# Response of the 3–0 and 4–0 intensities of a CO-like Morse oscillator

**Question.** Which way, and how far, do the two overtone intensities move under each of these changes?

1. $^{12}$C is replaced by $^{13}$C.
2. The well depth $D$ rises by 10% at fixed range parameter $a$.
3. $a$ rises by 10% at fixed $D$.
4. $D$ rises by 10% at fixed harmonic frequency.
5. The dipole slope $q$ rises by 10%.

**Premises.** I take $V=D(1-e^{-ax})^2$, with the bond displacement $x$ running over the whole real line, and a linear dipole $p_0+qx$. Neither depends on the nuclear masses. I ignore rotation and put all molecules in the ground state. For reduced mass $\mu$, the harmonic angular frequency and the ratio of harmonic to anharmonic constant are

$$\omega=a\sqrt{\frac{2D}{\mu}},\qquad k=\frac{\omega_e}{\omega_ex_e}=\frac{2\sqrt{2\mu D}}{\hbar a}.$$

The levels $E_n=\hbar\omega[(n+\tfrac12)-(n+\tfrac12)^2/k]$ are bound for $k>2n+1$. With normalised wavefunctions positive at large $x$, the Morse matrix element between bound states $m>n$ is

$$\langle m|x|n\rangle=\frac{(-1)^{m-n+1}}{a(m-n)(k-m-n-1)}\sqrt{\frac{(k-2m-1)(k-2n-1)\,m!\,\Gamma(k-m)}{n!\,\Gamma(k-n)}}.$$

The integrated absorption of the $v$–0 band is $S_v\propto q^2\omega_{v0}|\langle v|x|0\rangle|^2$, where $\omega_{v0}=(E_v-E_0)/\hbar=\hbar a^2v(k-v-1)/2\mu$.

**Reasoning first.** For large $k$ at fixed $v$, $\Gamma(k-v)/\Gamma(k)\to k^{-v}$, so

$$|\langle v|x|0\rangle|^2\to\frac{v!}{a^2v^2k^v},\qquad S_v\propto\frac{q^2(v-1)!}{\mu\,k^{v-1}}\propto q^2\mu^{-(v+1)/2}D^{-(v-1)/2}a^{v-1}.$$

Each additional quantum costs one power of $1/k$. My predictions for 3–0 and 4–0, in that order, are:

1. Both weaken, as $\mu^{-2}$ and $\mu^{-5/2}$, because $\mu$ and $k$ grow together.
2. Both weaken, as $D^{-1}$ and $D^{-3/2}$, because the deeper well is more harmonic.
3. Both strengthen, as $a^2$ and $a^3$, because the narrower well has smaller $k$.
4. Fixed $\omega$ requires $a\propto D^{-1/2}$, hence $k\propto D$. Both weaken, as $D^{-2}$ and $D^{-3}$.
5. Both strengthen as $q^2$.

**Calculation.** Keeping $k$ finite, I write $S_v\propto q^2f_v/\mu$ with $f_v=2\mu\omega_{v0}|\langle v|x|0\rangle|^2/\hbar$. The explicit factors of $a$ cancel, and the gamma functions reduce to products:

$$f_3=\frac{2(k-7)}{(k-2)(k-3)(k-4)},\qquad f_4=\frac{6(k-9)}{(k-2)(k-3)(k-4)(k-5)}.$$

I use masses of 12 amu (13 amu after substitution) and 16 amu, and assume $D=$ 11 eV and $a=$ 23 nm$^{-1}$; the numbers below belong to this model. It has $k=$ 165.2, $f_3=$ 7.42 × 10⁻⁵ and $f_4=$ 1.37 × 10⁻⁶. The substitution raises $\mu$ by 4.60%.

All table entries are percentage changes.

| Case | $k$ | $S_3$, power law | $S_3$, finite $k$ | $S_4$, power law | $S_4$, finite $k$ |
|---|---|---|---|---|---|
| 1 | +2.27 | -8.60 | -8.62 | -10.63 | -10.69 |
| 2 | +4.88 | -9.09 | -9.14 | -13.32 | -13.44 |
| 3 | -9.09 | +21.00 | +21.14 | +33.10 | +33.49 |
| 4 | +10.00 | -17.36 | -17.44 | -24.87 | -25.07 |
| 5 | 0 | +21.00 | +21.00 | +21.00 | +21.00 |

**Comparison.** Every predicted sign holds. In cases 1–4 the power laws underestimate the magnitude by less than one percentage point. I trace this to the next order,

$$f_3=\frac{2}{k^2}\left(1+\frac2k+\dots\right),\qquad f_4=\frac{6}{k^3}\left(1+\frac5k+\dots\right),$$

where both brackets fall with rising $k$ and so reinforce the leading trend.

The parameter $k$ alone fixes $f_3$ and $f_4$, which the figure compares with their leading terms $2/k^2$ and $6/k^3$ on logarithmic axes. At large $k$ the curve for $f_4$ falls more steeply, so the 4–0 band responds more strongly in cases 1–4. At the model's $k=$ 165.2, the full values of $f_3$ and $f_4$ lie only 1.2% and 3.0% above the power laws.

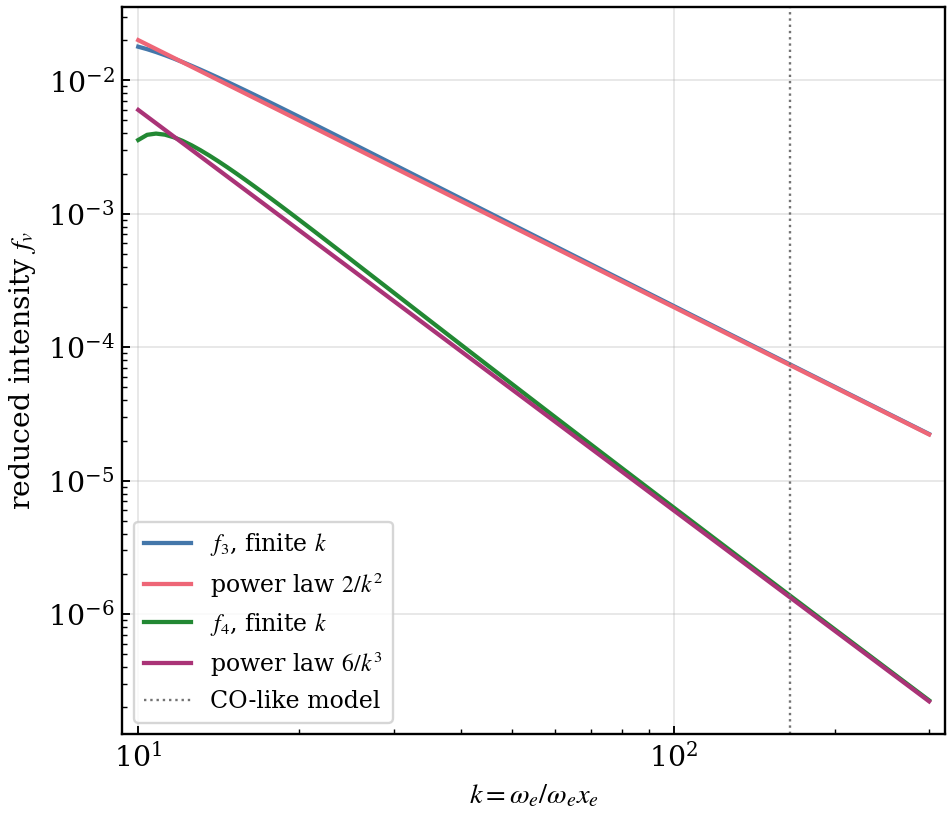

The ratio of the bands,

$$\frac{S_4}{S_3}=\frac{3(k-9)}{(k-5)(k-7)},$$

is 0.0185 before any change and depends on $k$ alone. It falls in cases 1, 2 and 4, rises in case 3, and is unchanged in case 5.